An even-tempered Gaussian basis has two settings that are easy to mix up: how far the exponents reach and how closely they are spaced. Here it is tested on the ground state $e^{-r}$ of one electron bound to a fixed unit charge, using s functions $e^{-\alpha_k r^2}$ with $\alpha_k=\beta^k$ bohr$^{-2}$ and integer $k$.

In the variable $\ln r$, with the volume weight $r^{3/2}$ included, all these Gaussians have the same shape, displaced in steps of $\tfrac12\ln\beta$. A sum of them therefore has the Fourier transform $P(\omega)G(\omega)$. $G$ belongs to the single Gaussian $e^{-r^2}$, and the expansion coefficients enter only through the multiplier $P$. To reproduce the exact transform $F$, $P$ would have to equal $F/G$. The "best" $P$ is the least-squares choice.

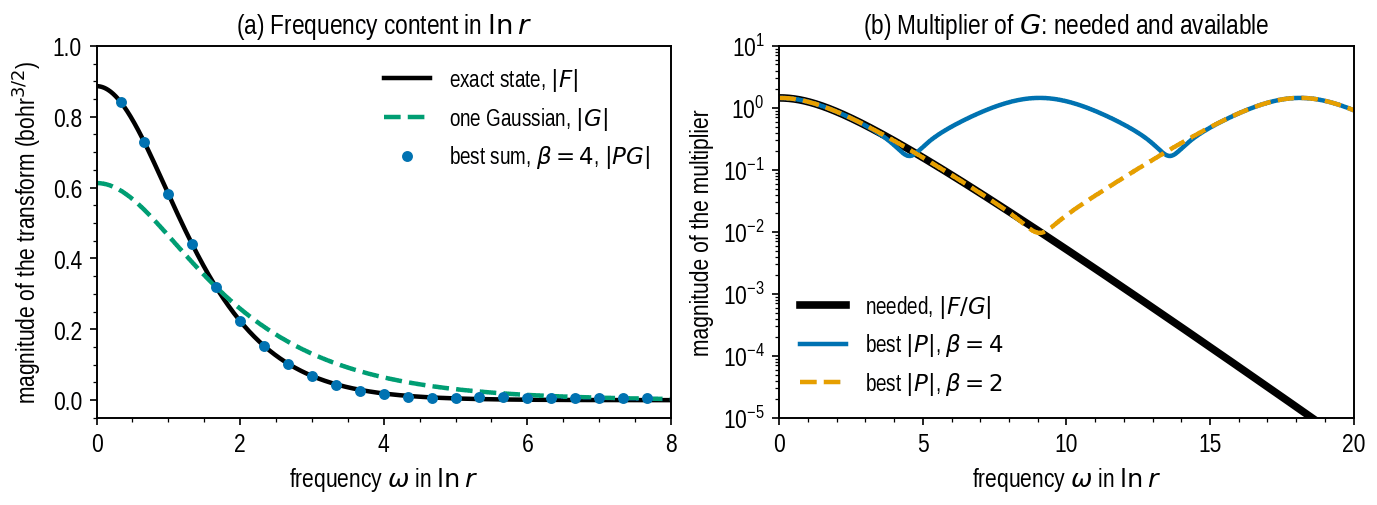

**Question.** In panel (b), the orange curve follows the black one down and then turns back. You want this turn to come only where the black curve has fallen to $10^{-3}$, using the coarsest spacing that achieves it. What do you do to the $\beta=2$ set?

**A.** Keep $\beta=2$ and add tighter and more diffuse functions at both ends.

**B.** Keep $\beta=2$ and multiply every exponent by $\sqrt2$, which places the new exponents midway between the old ones on a logarithmic scale.

**C.** Reduce $\beta$ to about 1.67.

**D.** Keep all exponents and insert the geometric mean between each pair of neighbours.

**Answer: C.**

The displaced copies form a grid in $\ln r$, and a grid has a Nyquist frequency. With spacing $\tfrac12\ln\beta$, $P$ repeats with period $4\pi/\ln\beta$. For real coefficients $|P|$ is also even in $\omega$, so it must be mirror-symmetric about half a period,

$$\omega_{\rm N}=\frac{2\pi}{\ln\beta}.$$

The blue and orange minima confirm this: squaring $\beta$ from 2 to 4 halves the frequency of the first turn. Now find the frequency $\omega^*$ at which the black line crosses $10^{-3}$ and set $\omega_{\rm N}=\omega^*$. This gives $\beta=e^{2\pi/\omega^*}\approx1.67$. The result tolerates a rough reading: an error of 0.2 in $\omega^*$ shifts $\beta$ by only about 0.01.

**Why A fails.** Outer functions add higher harmonics to $P$, which let it take a more detailed shape within one period. They leave the period itself unchanged. The coloured curves are already the limit approached with unlimited range, so the orange turn stays where it is. An energy that has stopped changing as outer functions are added has converged only to the limit for that $\beta$.

**Why B fails.** A common factor in the exponents displaces the whole grid in $\ln r$ without changing its spacing, so the mirror frequency stays put. With $G$ now taken from $e^{-\sqrt2\,r^2}$, $|G|$ shrinks by the same factor at every frequency, and the black curve rises by about 30% without changing shape. At the mirror frequency it is then about 0.013, still far above $10^{-3}$. The phase of $G$ changes too, which can reshape the narrow region around the turn, where the contents at $\omega$ and at its mirror partner compete for the same value of $P$. It cannot carry the descent beyond that point.

**Why D fails.** It does move the turn, but too far. The new ratio is $\sqrt2$, which doubles $\omega_{\rm N}$ to about 18; follow the black line there and it is already close to the bottom of the panel. Over a wide range of exponents, D needs twice as many functions as $\beta=2$, whereas C needs only $\ln2/\ln1.67\approx1.35$ times as many.

**What the turn costs.** Look at the blue curve near $\omega=9$. It is back at its starting height, while the black curve asks for a multiplier more than a hundred times smaller. High-frequency content of the Gaussians that should be suppressed is let through. Panel (a) barely shows this on its linear scale, yet the energy registers it: with unlimited range, the error is $3.0\times10^{-4}$ Hartree at $\beta=4$ and $1.7\times10^{-9}$ Hartree at $\beta=2$. The depth of the turn is thus a guide to the spacing, not itself an energy error.